\section*{Osmotic pressure of a silica dispersion from the PY and HNC closures}

\subsection*{Problem}

Silica particles are dispersed in cyclohexane at volume fraction $\eta=0.15$ and temperature $T=298\,\mathrm{K}$. A membrane that passes the solvent and retains the particles separates the dispersion from pure cyclohexane. Model the particles as identical hard spheres of assumed diameter $\sigma=40\,\mathrm{nm}$ in a structureless solvent, so that the osmotic pressure $\Pi$ is the pressure of a homogeneous, isotropic hard-sphere fluid. All results belong to this model.

With particle volume $v=\pi\sigma^3/6$ and number density $\rho=\eta/v$, define dimensionless virial coefficients by
\begin{equation}
Z=\frac{\Pi}{\rho k_BT}=1+B_2\eta+B_3\eta^2+B_4\eta^3+\cdots .
\label{eq:series}
\end{equation}

(a) Find $B_2$, $B_3$ and $B_4$ in the Percus--Yevick (PY) and hypernetted-chain (HNC) closures, by both the virial and the compressibility route.

(b) Calculate $\Pi$ from the series truncated after $\eta^3$. Compare with the reference obtained from Boltzmann's hard-sphere coefficient,
\begin{equation}
B_4^{\mathrm{ref}}=\frac{2707\,\pi+438\sqrt{2}-4131\arccos(1/3)}{70\,\pi}=18.36.
\end{equation}

\subsection*{Solution}

\paragraph{Step 1: definitions.}
Let $x=r/\sigma$ be the reduced distance between centres. The Mayer function $f$ equals $-1$ for $x<1$ and $0$ for $x>1$. The pair distribution is $g=(1+f)y$, which defines the cavity function $y$, and $h=g-1$. For radial functions $p$ and $q$, measure volume integrals in units of $v$:
\begin{align}
\langle p\rangle&=\frac1v\int p\,d^3r=24\int_0^\infty p\,x^2\,dx,\\
(p*q)(r)&=\frac1v\int p(r')\,q(|\mathbf r-\mathbf r'|)\,d^3r'.
\end{align}
The Ornstein--Zernike equation defines the direct correlation function $c$:
\begin{equation}
\gamma\equiv h-c=\eta\,(c*h),\qquad c=(1+f)y-1-\gamma .
\label{eq:oz}
\end{equation}
A closure supplies the missing relation between $y$ and $\gamma$. PY sets $y=1+\gamma$, and HNC sets $y=e^{\gamma}$. The full Mayer expansion gives $y=e^{\gamma+b}$, where the bridge function starts as $b=\eta^2E/2$, with $f_{ij}=f(r_{ij})$ and
\begin{equation}
E(r_{12})=\frac1{v^2}\int f_{13}f_{14}f_{23}f_{24}f_{34}\,d^3r_3\,d^3r_4 .
\end{equation}

The virial theorem uses the contact value of $y$ at $x=1$, while the compressibility equation uses the integral of $c$:
\begin{equation}
Z=1+4\eta\,y(1),\qquad \frac{d(\eta Z)}{d\eta}=1-\eta\langle c\rangle .
\end{equation}
Write $y=\sum_n y_n\eta^n$, and likewise for $c$, $h$ and $\gamma$. Matching powers with Eq.~\eqref{eq:series} gives, for the virial (V) and compressibility (C) routes,
\begin{equation}
B_{n+2}^{V}=4y_n(1),\qquad B_{n+2}^{C}=-\frac{\langle c_n\rangle}{n+2}.
\label{eq:routes}
\end{equation}

\paragraph{Step 2: second and third coefficients.}
At zero density $y_0=1$ and $c_0=h_0=f$. Since $\langle f\rangle=-8$, both routes give $B_2=4$.

At first order Eq.~\eqref{eq:oz} gives $\gamma_1=f*f\equiv w$. This is the overlap volume of two spheres of radius $\sigma$, divided by $v$. Slicing the overlap into discs yields
\begin{equation}
w(x)=12\int_{x/2}^{1}(1-z^2)\,dz=8-6x+\frac{x^3}{2}\qquad(x\le2),
\end{equation}
and $w=0$ beyond. Both closures have $y_1=w$, hence $c_1=fw$ and $h_1=(1+f)w$. With $w(1)=5/2$ and $\langle fw\rangle=-30$, both routes give $B_3=10$.

\paragraph{Step 3: second order in density.}
Collecting the $\eta^2$ terms gives
\begin{align}
\gamma_2&=c_0*h_1+c_1*h_0=f*(w+2fw),\\
y_2&=\gamma_2+\tfrac12(\lambda w^2+\mu E),\\
c_2&=f\gamma_2+\tfrac12(1+f)(\lambda w^2+\mu E).
\end{align}
The switches $(\lambda,\mu)$ are $(0,0)$ for PY, $(1,0)$ for HNC and $(1,1)$ for the full expansion.

\paragraph{Step 4: compressibility route.}
Three four-point diagrams appear, each an integral over three particles with the fourth held fixed and one factor $f$ per bond. They are the ring $D_4$, the ring with one diagonal $D_5$, and the fully connected diagram $D_6=\langle fE\rangle$. The first two are polynomial integrals:
\begin{align}
D_4&=\langle w^2\rangle=24\int_0^2w^2x^2\,dx=165.790,\\
D_5&=\langle fw^2\rangle=-24\int_0^1w^2x^2\,dx=-120.895.
\end{align}
The symmetry $\langle p\,(f*q)\rangle=\langle(f*p)\,q\rangle$ gives $\langle f\gamma_2\rangle=D_4+2D_5$. The five bonds of $E$ form a ring with one diagonal, so $\langle E\rangle=D_5$. Equation~\eqref{eq:routes} becomes
\begin{equation}
B_4^{C}=-\tfrac18\left[(2+\lambda)D_4+(4+\lambda+\mu)D_5+\mu D_6\right].
\end{equation}
The full weights of $(D_4,D_5,D_6)$ are $(3,6,1)$. PY has $(2,4,0)$ and gives $B_4^C=19$. HNC has $(3,5,0)$ and gives $B_4^C=13.39$.

\paragraph{Step 5: virial route.}
Take a point at unit distance from the origin. A shell of radius $x\le2$ lies within unit distance of that point where the polar angle obeys $\cos\theta>x/2$, which is a fraction $(2-x)/4$ of the shell. The function $w+2fw$ equals $-w$ for $x<1$ and $w$ for $x>1$, so
\begin{equation}
\gamma_2(1)=6\int_0^1w\,x^2(2-x)\,dx-6\int_1^2w\,x^2(2-x)\,dx=4 .
\end{equation}
Equation~\eqref{eq:routes} then gives
\begin{equation}
B_4^{V}=16+\tfrac{25}{2}\lambda+2\mu E(1).
\end{equation}
PY yields $B_4^V=16$ and HNC yields $B_4^V=28.5$. The HNC value equals $-(3D_4+6D_5)/8$, so its error is the missing diagram $D_6$.

Setting $\lambda=\mu=1$ and equating to $B_4^{\mathrm{ref}}$ gives $2E(1)=-10.14$. On this route PY therefore drops two terms that partly cancel, whereas HNC keeps the positive one alone.

\paragraph{Step 6: osmotic pressure.}
The data give
\begin{align}
v&=\pi\sigma^3/6=3.35 \times 10^{-23}\,\mathrm{m^3},\\
\rho&=\eta/v=4.48 \times 10^{21}\,\mathrm{m^{-3}},\\
k_BT&=4.11 \times 10^{-21}\,\mathrm{J},\\
\rho k_BT&=18.42\,\mathrm{J\,m^{-3}}=18.42\,\mathrm{Pa}.
\end{align}
Inserting $B_2=4$ and $B_3=10$ into the truncated Eq.~\eqref{eq:series} leaves
\begin{equation}
\Pi=18.42\,\mathrm{Pa}\times\left(1.825+0.003375\,B_4\right).
\end{equation}

\begin{center}
\begin{tabular}{lcccc}
\hline
Closure and route & $B_4$ & $Z$ & $\Pi$ (Pa) & Deviation (\%)\\
\hline
PY, virial & $16.00$ & $1.879$ & $34.61$ & $-0.42$\\
PY, compressibility & $19.00$ & $1.889$ & $34.79$ & $0.11$\\
HNC, virial & $28.50$ & $1.921$ & $35.38$ & $1.81$\\
HNC, compressibility & $13.39$ & $1.870$ & $34.44$ & $-0.89$\\
Reference & $18.36$ & $1.887$ & $34.75$ & --\\
\hline
\end{tabular}
\end{center}

The deviation is $\Pi/\Pi_{\mathrm{ref}}-1$, with both pressures truncated after $\eta^3$. At this order the two routes of each closure bracket the reference pressure of $34.75\,\mathrm{Pa}$. They differ by $0.19\,\mathrm{Pa}$ for PY and by $0.94\,\mathrm{Pa}$ for HNC, and both PY pressures lie closer to the reference than either HNC pressure.

The deviation $\Pi/\Pi_{\mathrm{ref}}-1$, which is independent of $T$ and $\sigma$, is plotted against volume fraction for both closures and both routes, with all pressures truncated after $\eta^3$ and the tabulated case $\eta=0.15$ marked. Each curve equals $(B_4-B_4^{\mathrm{ref}})\,\eta^3/Z_{\mathrm{ref}}$, so the deviations grow with $\eta$ but keep their signs and ratios. The PY pair therefore stays inside the HNC pair, with the PY compressibility route closest to the reference and the HNC virial route farthest from it.

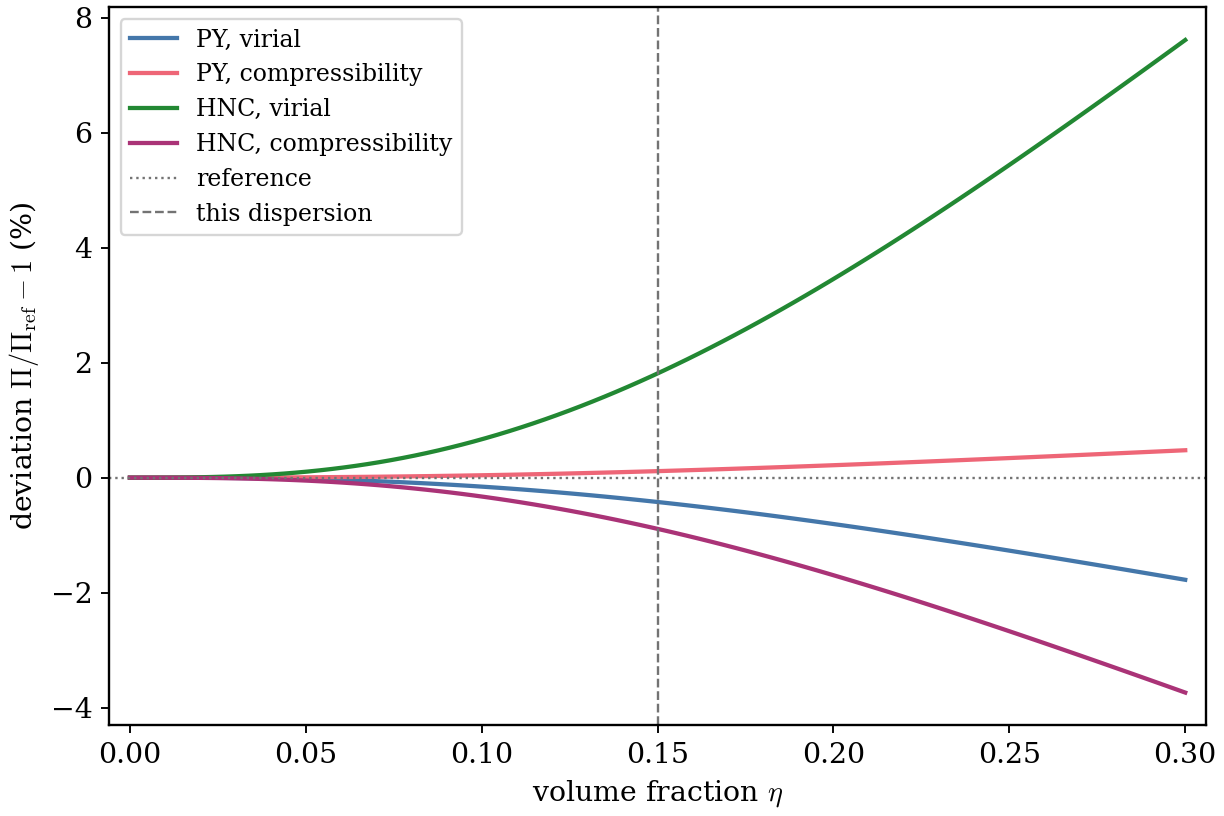

